# Exact moments of a vibronically coupled band

With linear vibronic coupling, the centre of gravity, the variance and the third central moment of a band follow in closed form without diagonalising the Hamiltonian. At zero temperature a model with two basis functions reproduces all three. Below we derive the general formulas, solve the two-function model for a photoelectron band, and show that the agreement ends at the fourth moment.

## Premises and conventions

We set $\hbar=1$, so frequencies are energies, and use dimensionless coordinates $Q_i=(b_i+b_i^\dagger)/\sqrt2$. The neutral molecule has the vibrational Hamiltonian $H_0=\sum_i\omega_i b_i^\dagger b_i$. Its levels $|\mathbf n\rangle$ have energies $\varepsilon_{\mathbf n}$ and Boltzmann populations $p_{\mathbf n}$.

The cation has diabatic electronic states $|a\rangle$ with vertical ionisation energies $E_a$ and the same harmonic modes:

$$H=H_0+\sum_a E_a|a\rangle\langle a|+V,\qquad V=\sum_i Q_i\,G_i .\tag{1}$$

Each $G_i$ is a constant, real, symmetric matrix in the electronic states. Its element $\kappa_i=(G_i)_{11}$ is the tuning constant of state 1, and $\lambda_{ia}=(G_i)_{a1}$ couples state 1 to a state $a\ne1$.

State 1 alone is bright. Its transition amplitude is independent of the coordinates (the Condon premise) and of the energy. Rotation and line broadening are left out. With eigenstates $|f\rangle$ and eigenvalues $\mathcal E_f$ of $H$, the band of unit area as a function of binding energy $E$ is

$$P(E)=\sum_{\mathbf n,f}p_{\mathbf n}\,|\langle f|1,\mathbf n\rangle|^2\,\delta(E-\mathcal E_f+\varepsilon_{\mathbf n}).$$

## The general statement

Completeness of the states $|f\rangle$ turns the moments about $E_1$ into expectation values:

$$m_k=\int(E-E_1)^kP(E)\,dE=\sum_{\mathbf n}p_{\mathbf n}\langle1,\mathbf n|(D+V)^k|1,\mathbf n\rangle .\tag{2}$$

Here $D=H-V-E_1-\varepsilon_{\mathbf n}$ is diagonal in the product basis and gives zero on $|1,\mathbf n\rangle$. Every term with $D$ at either end therefore drops out. The operator $V$ changes the total number of quanta by one, so $V$ and $V^3$ have no diagonal elements. This leaves

$$m_1=0,\qquad m_2=\langle V^2\rangle,\qquad m_3=\langle VDV\rangle .$$

Acting on $|1,\mathbf n\rangle$, the operator $V$ reaches electronic state $a$ in two ways for each mode $i$:

- It adds a quantum, with squared amplitude $(G_i)_{a1}^2(n_i+1)/2$. There $D=E_a-E_1+\omega_i$.
- It removes a quantum, with squared amplitude $(G_i)_{a1}^2\,n_i/2$. There $D=E_a-E_1-\omega_i$.

All these states are orthogonal. Summing the squared amplitudes gives $m_2$, and summing them weighted by $D$ gives $m_3$. The thermal average of $2n_i+1$ is $c_i=\coth(\omega_i/2k_BT)$. Since $m_1=0$, the $m_k$ are central moments, and the centre of gravity $\bar E$, the variance and the third moment are

$$\begin{aligned}
\bar E&=E_1,\\
m_2&=\frac12\sum_i c_i\Big(\kappa_i^2+\sum_{a\ne1}\lambda_{ia}^2\Big),\\
m_3&=\frac12\sum_i\kappa_i^2\omega_i+\frac12\sum_i\sum_{a\ne1}\lambda_{ia}^2\big[\omega_i+c_i(E_a-E_1)\big].
\end{aligned}\tag{3}$$

Under the stated premises, Eq. (3) is exact at any coupling strength. At $T=0$ every $c_i$ equals 1.

## A model photoelectron band

Take a model process-gas molecule $\mathrm{XH_4}$ of the methane type, assumed to be tetrahedral and to ionise into three states $x,y,z$. We keep a breathing mode $Q_s$ of frequency $\omega_s$ and three coupling modes $Q_x,Q_y,Q_z$ of common frequency $\omega_c$. In the basis $x,y,z$ the coupling is

$$V=\kappa Q_s\,\mathbf 1+\lambda\begin{pmatrix}0&Q_z&Q_y\\Q_z&0&Q_x\\Q_y&Q_x&0\end{pmatrix}.$$

State $x$ is the bright state, at $E_1$, and states $y$ and $z$ lie at $E_1+\Delta$. The tetrahedral case is $\Delta=0$. There, permuting the labels of states and modes together leaves $H$ unchanged, so each of the three states gives the same band when taken as the bright one. A nonzero $\Delta$ lifts the degeneracy and brings in the gap term of Eq. (3).

## Two basis functions, solved in closed form

At $T=0$ ionisation prepares $|0\rangle$, the state $x$ with no quanta. This is the first basis function. The second is the normalised state $|u\rangle$ into which $V$ takes it:

$$g|u\rangle=V|0\rangle=\frac{\kappa}{\sqrt2}|x,1_s\rangle+\frac{\lambda}{\sqrt2}\big(|y,1_z\rangle+|z,1_y\rangle\big),\qquad g^2=\frac{\kappa^2}{2}+\lambda^2 .$$

The label $1_s$ means one quantum in mode $s$, and we take $g>0$. Each component of $|u\rangle$ has one quantum, so $\langle u|V|u\rangle=0$. In these two functions $H-E_1$ becomes

$$h=\begin{pmatrix}0&g\\g&d\end{pmatrix},\qquad d=\langle u|D|u\rangle=\frac{\kappa^2\omega_s/2+\lambda^2(\omega_c+\Delta)}{g^2}.\tag{4}$$

The eigenvalues obey $e^2=de+g^2$, and the eigenvectors are proportional to $(g,e)$. The spectrum consists of two lines at $E_1+e_\pm$, whose intensities $I_\pm$ are the squared $|0\rangle$ components of the normalised eigenvectors:

$$e_\pm=\frac{d\pm R}{2},\qquad I_\pm=\frac12\Big(1\mp\frac dR\Big),\qquad R=\sqrt{d^2+4g^2}.\tag{5}$$

Write $\tilde m_k=I_+e_+^k+I_-e_-^k$ for the moments of these lines. Equation (5) gives $\tilde m_0=1$ and $\tilde m_1=d/2-d/2=0$. The eigenvalue equation gives the recurrence $\tilde m_{k+2}=d\,\tilde m_{k+1}+g^2\tilde m_k$, and hence

$$\tilde m_2=g^2=\frac{\kappa^2}{2}+\lambda^2,\qquad \tilde m_3=g^2d=\frac{\kappa^2\omega_s}{2}+\lambda^2(\omega_c+\Delta).\tag{6}$$

For comparison, Eq. (3) receives one tuning constant $\kappa$ and two coupling constants $\lambda$: mode $Q_z$ leads to state $y$, and mode $Q_y$ to state $z$. With $c_i=1$ it gives the same expressions as Eq. (6).

The reason is that $(D+V)|0\rangle=g|u\rangle$ lies within the two-function space. The full second moment is the squared norm of this vector, and the full third moment is $g^2\langle u|(D+V)|u\rangle$. Both are contained in $h$. A single basis function would give one line with zero variance, so two is the smallest number that works.

## The fourth moment

The recurrence gives $\tilde m_4=g^4+g^2d^2$. The full $m_4$ is the squared norm of $(D+V)^2|0\rangle$, which has three parts:

- The part without quanta contributes $g^4$.
- The one-quantum part contributes $\kappa^2\omega_s^2/2+\lambda^2(\omega_c+\Delta)^2$.
- The two-quantum part has amplitude $\kappa^2/\sqrt2$ on $|x,2_s\rangle$, amplitude $\kappa\lambda$ on each of $|y,1_s1_z\rangle$ and $|z,1_s1_y\rangle$, amplitude $\lambda^2/\sqrt2$ on each of $|x,2_y\rangle$ and $|x,2_z\rangle$, and amplitude $\lambda^2/2$ on each of $|y,1_x1_y\rangle$ and $|z,1_x1_z\rangle$.

Adding the contributions gives

$$m_4=\tilde m_4+\frac{\kappa^2\lambda^2}{2g^2}(\omega_c+\Delta-\omega_s)^2+\frac{\kappa^4}{2}+2\kappa^2\lambda^2+\frac{3\lambda^4}{2}.\tag{7}$$

The excess over $\tilde m_4$ is positive for $g>0$. The two lines thus share the moments of the full band through third order, but they are not its vibronic spectrum. The mode $Q_x$, which couples the two dark states, first enters at fourth order.

## Numbers

We assume $E_1$ = 14 eV, $\omega_s$ = 0.35 eV, $\omega_c$ = 0.16 eV, $\kappa$ = 0.3 eV and $\lambda$ = 0.5 eV. For the split case we assume $\Delta$ = 0.4 eV. All results belong to this model and not to a real gas.

In both cases the standard deviation of the band is $g$ = 0.543 eV. Equations (4) and (5) give these lines:

| Quantity | Degenerate | Split |
|---|---|---|
| $d$ (eV) | 0.189 | 0.528 |
| Lower line (eV) | 13.543 | 13.660 |
| Intensity $I_-$ | 0.586 | 0.719 |
| Upper line (eV) | 14.646 | 14.868 |
| Intensity $I_+$ | 0.414 | 0.281 |

The next table compares their moments with the closed formulas and with a direct matrix evaluation of Eq. (2). The matrix basis has $3\times3^4$ functions: three electronic states, with zero, one or two quanta in each mode. It contains $(D+V)^2|0\rangle$, so the truncation leaves the moments through $m_4$ unchanged.

| Moment | Two lines | Eqs. (3), (7) | Matrix |
|---|---|---|---|
| $\bar E$, degenerate (eV) | 14.000 | 14.000 | 14.000 |
| $\bar E$, split (eV) | 14.000 | 14.000 | 14.000 |
| $m_2$, degenerate (eV²) | 0.295 | 0.295 | 0.295 |
| $m_2$, split (eV²) | 0.295 | 0.295 | 0.295 |
| $m_3$, degenerate (eV³) | 0.05575 | 0.05575 | 0.05575 |
| $m_3$, split (eV³) | 0.15575 | 0.15575 | 0.15575 |
| $m_4$, degenerate (eV⁴) | 0.0976 | 0.2417 | 0.2417 |
| $m_4$, split (eV⁴) | 0.1693 | 0.3137 | 0.3137 |

Raising the dark states moves both lines up and transfers intensity to the lower one. The centre and the variance stay fixed, while $m_3$ grows by $\lambda^2\Delta$. Lowering the dark states reduces $m_3$, which changes sign at $\Delta=-\omega_c-\kappa^2\omega_s/2\lambda^2$, or −0.223 eV. At that gap $d=0$ and the two lines are equally intense.

By Eqs. (6) and (7), the two lines reproduce the third moment of the band at every gap but never the fourth. The plot shows both moments, divided by $g^3$ and $g^4$ respectively, against $\Delta$ at $T=0$, with $\kappa$ = 0.3 eV, $\lambda$ = 0.5 eV, $\omega_s$ = 0.35 eV and $\omega_c$ = 0.16 eV held fixed. The two third moments fall on one straight line, while the full fourth moment lies above that of the two lines by at least 1.64 in these reduced units.

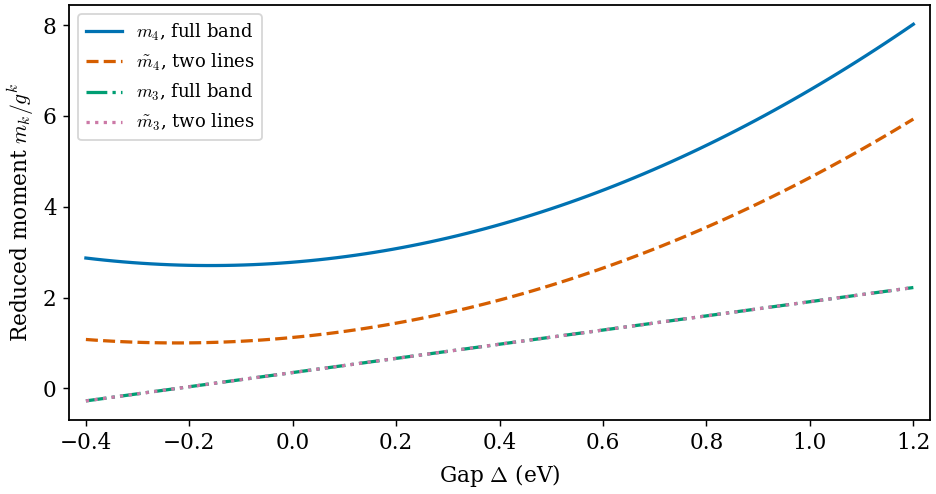

## Finite temperature

For the four-mode model, Eq. (3) reads

$$m_2=\frac{\kappa^2c_s}{2}+\lambda^2c_c,\qquad m_3=\frac{\kappa^2\omega_s}{2}+\lambda^2(\omega_c+c_c\Delta).$$

At 1000 K the thermal factors are $c_s$ = 1.035 and $c_c$ = 1.370. The centre stays at $E_1$, and the variance rises from 0.295 to 0.389 eV². Temperature enters $m_3$ through the gap term alone. The third moment of the degenerate band is therefore independent of temperature, while that of the split band rises from 0.156 to 0.193 eV³.